Student: The resistivity of a metal is set by scattering, and so is the mean free path. How can their product contain nothing about scattering?

Lecturer: We can derive that from four premises. Use SI units, write −e for the electron's charge with e > 0, and let ρ₀ be the bulk resistivity and σ = 1/ρ₀ the conductivity.

First, the conduction electrons are independent and have number density n in a homogeneous metal without boundaries. They occupy one band, E = ħ²k²/(2m), where k is the magnitude of the wave vector and m is the band mass. Each wave vector carries two spin states.

Second, their distribution f obeys the semiclassical Boltzmann equation in a static, uniform electric field F along x, at uniform temperature T and zero magnetic field. We work to first order in F.

Third, the collision term is −(f − f₀)/τ, where f₀ is the equilibrium distribution. The relaxation time τ may depend on energy and temperature, but not on direction.

Fourth, the gas is degenerate: k_BT is much smaller than the Fermi energy E_F, and τ varies little over an interval k_BT around E_F.

Student: You have defined neither the Fermi energy nor the mean free path.

Lecturer: Both follow from counting states. In a periodic box of volume V, each allowed wave vector takes up a volume (2π)³/V of k-space. In the ground state the electrons fill a sphere of radius k_F, so with spin

n = 2 × (4πk_F³/3)/(2π)³ = k_F³/(3π²), or k_F = (3π²n)^(1/3).   (1)

The group velocity is radial, with magnitude v = (1/ħ) dE/dk = ħk/m. Define

E_F = ħ²k_F²/(2m), v_F = ħk_F/m, λ = v_F τ_F,   (2)

where τ_F is the relaxation time at E_F. The length λ is the mean free path. At any temperature, k_F, E_F and v_F will mean the values fixed by n through (1) and (2).

Student: So far nothing moves. Where does the current come from?

Lecturer: The field changes each wave vector at the rate dk_x/dt = −eF/ħ. In a steady, uniform state this drift balances the collisions:

−(eF/ħ) ∂f/∂k_x = −(f − f₀)/τ.

The equilibrium distribution is the Fermi function f₀ = 1/[exp((E − μ)/(k_BT)) + 1], with chemical potential μ. Give its negative slope a name:

w(E) = −∂f₀/∂E = 1/[4k_BT cosh²((E − μ)/(2k_BT))].

The drift term already contains one factor F, so to first order we replace f by f₀ in it. The chain rule gives ∂f₀/∂k_x = −ħv_x w, and therefore

f − f₀ = −eFτv_x w.   (3)

Student: That has a minus sign. Won't the conductivity come out negative?

Lecturer: Equation (3) puts extra electrons into states moving against the field, and their charge is negative too. The current density is

j = −e ∫ v_x f d³k/(4π³),

where 1/(4π³) is 2/(2π)³. The part f₀ contributes nothing, because f₀ is even in k_x and v_x is odd. Inserting (3) and dividing by F gives

σ = e² ∫ τ v_x² w d³k/(4π³),   (4)

whose integrand is nowhere negative.

Now write d³k = k² dk dΩ, and v_x = v cos θ with θ measured from the x axis. Since τ, v and w do not depend on direction, the angular integral is ∫ cos²θ dΩ = 4π/3. Hence

σ = [e²/(3π²)] ∫ k²v²τ w dk.

Change the variable to energy with dk = dE/(ħv), which removes one factor v:

σ = [e²/(3π²ħ)] ∫ k² vτ w dE.   (5)

Energy integrals run from 0 to ∞. Notice that velocity and relaxation time now enter through the product vτ.

Student: But that is an integral over all energies, and λ belongs to one energy.

Lecturer: Here the fourth premise enters. The function w is a peak centred on μ, with a width of order k_BT. Its area is f₀ at E = 0, which tends to 1 as k_BT/E_F tends to zero, while μ tends to E_F. In that limit w picks out the value of k²vτ at the Fermi energy:

σ = e²k_F²λ/(3π²ħ).   (6)

Divide λ by this, and substitute k_F² = (3π²n)^(2/3) from (1):

ρ₀λ = 3π²ħ/(e²k_F²) = (3π²)^(1/3) ħ/(e²n^(2/3)) ≡ K.   (7)

That is the result. Since ħ/e² is a resistance and n^(−2/3) an area, K is measured in Ω m². Doubling τ doubles λ and halves ρ₀, so the scattering cancels from the product.

Student: The mass has gone as well, which makes me suspicious. The Drude formula contains it. And Drude counts all n electrons, whereas you kept those at the Fermi surface.

Lecturer: Put λ = ħk_Fτ_F/m into (6) and use (1):

σ = e²k_F³τ_F/(3π²m) = ne²τ_F/m.

So (6) is the Drude formula. The full density appears because the factor k_F² from the surface and the factor k_F from the velocity combine into k_F³. At fixed n and τ_F, the resistivity is proportional to m and the mean free path to 1/m, so the mass cancels too.

In fact, the steps from (3) to (7) used v = (1/ħ) dE/dk without using the parabolic form of E. Equation (7) therefore holds for any single isotropic band whose energy rises smoothly with k. The spherical shape was used twice, in the state count (1) and in the angular integral.

Student: You still let the thermal width go to zero. You cannot then announce that the product is independent of temperature.

Lecturer: The limit was taken in w, while τ_F kept its value at the actual temperature, so any temperature dependence of τ_F has cancelled. The effect of the width we can calculate. Return to the parabolic band and suppose that

τ(E) = τ_F (E/E_F)^s, with s > −3/2.

Since k²v is proportional to E^(3/2), we have k²vτ = k_F²λ (E/E_F)^p with p = s + 3/2. Equation (5) then gives

ρ₀λ = K/J(p), where J(p) = ∫ (E/E_F)^p w dE.   (8)

To evaluate J we need μ, which is fixed by the density. By the count that led to (1), the number of states per volume below energy E is N(E) = n(E/E_F)^(3/2). Integration by parts gives

n = ∫ f₀ (dN/dE) dE = ∫ N w dE,

the boundary terms vanishing because N(0) = 0 and f₀ decays exponentially. The condition on μ is thus J(3/2) = 1.

For an energy-independent relaxation time, s = 0 and p = 3/2. Then (8) gives ρ₀λ = K at every temperature, with λ defined by (2).

Student: And if s is not zero?

Lecturer: Use the Sommerfeld expansion in t = k_BT/E_F. The peak w is symmetric about μ and has second moment (π²/3)(k_BT)². Expanding E^p about μ gives

J(p) = (μ/E_F)^p [1 + (π²/6) p(p − 1)(k_BT/μ)²] + O(t⁴).

Write μ/E_F = 1 + δ. To order t², the condition J(3/2) = 1 reads (3/2)δ + (π²/8)t² = 0, so δ = −(π²/12)t². For general p, to the same order,

J(p) = 1 − (π²/12) p t² + (π²/6) p(p − 1)t² = 1 + (π²/6) p(p − 3/2)t².

Inverting this and putting p = s + 3/2 yields

ρ₀λ = K [1 − (π²/6) s(s + 3/2)t² + O(t⁴)].   (9)

At fixed density, the thermal width changes the product at second order in k_BT/E_F.

Student: At fixed density, you say. But a heated metal can expand.

Lecturer: Then K follows n. For a fixed number of electrons in a freely expanding cube of edge L, n is proportional to L^(−3), so (7) makes K proportional to L². With the linear expansion coefficient α = d(ln L)/dT,

d(ln K)/dT = 2α.   (10)

The statement that the product is independent of temperature therefore holds at fixed n and in the degenerate limit.

Student: Why should a bulk quantity be a figure of merit for a narrow line? I would simply pick the lowest ρ₀.

Lecturer: Add one premise, as a model of the line: its surfaces and grain boundaries supply an extra isotropic scattering rate v_F/ℓ, where the length ℓ is set by the geometry, and this rate adds to 1/τ_F. Dividing the total rate by v_F shows that the inverse mean free path becomes 1/λ + 1/ℓ. Equation (7) holds for any relaxation time, so the line has resistivity

ρ = K(1/λ + 1/ℓ) = ρ₀ + K/ℓ.   (11)

The size-dependent term is proportional to K. Take two such metals with the same ℓ, where metal A has the lower bulk resistivity and metal B the lower K. By (11), B makes the less resistive line when

ℓ < (K_A − K_B)/(ρ₀,B − ρ₀,A).

Student: Then put in numbers for aluminium.

Lecturer: Take a free-electron model of it: a face-centred cubic lattice, with four atoms per cubic cell and 3 conduction electrons per atom. Assume a cell edge a = 0.40 nm and a band mass equal to the free-electron mass. The results belong to this model.

The density is n = 4 × 3/a³ = 1.87 × 10²⁹ m⁻³. Equations (1) and (2) give k_F = 17.7 nm⁻¹, v_F = 2.05 × 10⁶ m/s and E_F = 11.9 eV. From (7),

ρ₀λ = K = 3.88 × 10⁻¹⁶ Ω m².

An assumed relaxation time of 10 fs gives λ = 20.5 nm and the Drude resistivity ρ₀ = 1.89 × 10⁻⁸ Ω m. Assuming 5 fs instead gives 10.2 nm and 3.79 × 10⁻⁸ Ω m. Both pairs have the product K.

At T = 293 K we have t = 0.00211. For an assumed exponent s = −0.5, equation (9) raises the product by the fraction 3.67 × 10⁻⁶. If the model is given aluminium's compiled expansion coefficient at 293 K, α = 23.1 ppm/K (Kaye and Laby Online, NPL), equation (10) gives a fractional rise of 4.62 × 10⁻⁵ per kelvin. One kelvin of expansion thus changes the model's product by more than the whole thermal-width correction.

Finally, for a line with an assumed ℓ = 10 nm, equation (11) adds K/ℓ = 3.88 × 10⁻⁸ Ω m to the bulk resistivity. The totals are 5.77 × 10⁻⁸ Ω m and 7.66 × 10⁻⁸ Ω m for the two relaxation times, and the added term is the same in both because it is fixed by n and ℓ.

The line resistivity ρ from (11) is plotted against ℓ for τ_F = 10 fs and 5 fs, with n held at the model's value. At large ℓ each curve levels off at its own ρ₀, while at small ℓ both approach the same term K/ℓ, which contains no τ_F. The two regimes meet where K/ℓ crosses the horizontal line at ρ₀, that is at ℓ = λ, which is 20.5 nm for the longer relaxation time and 10.2 nm for the shorter.

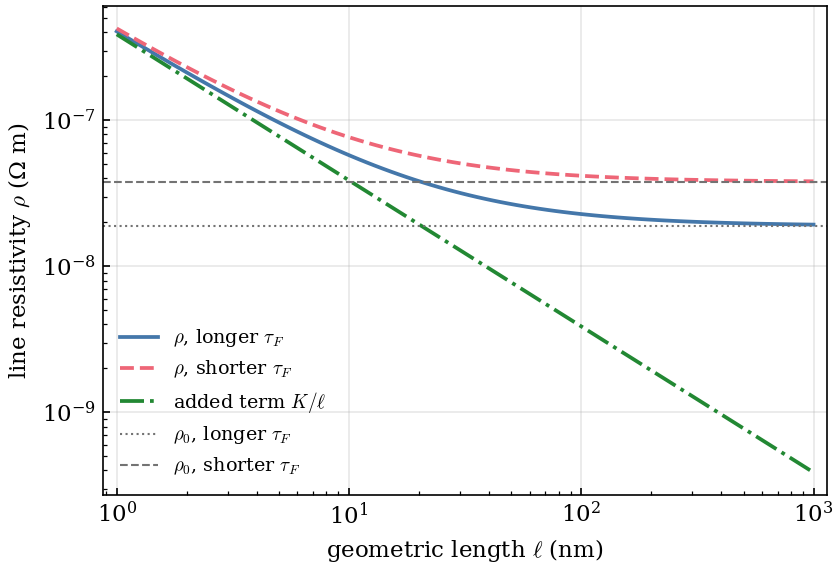

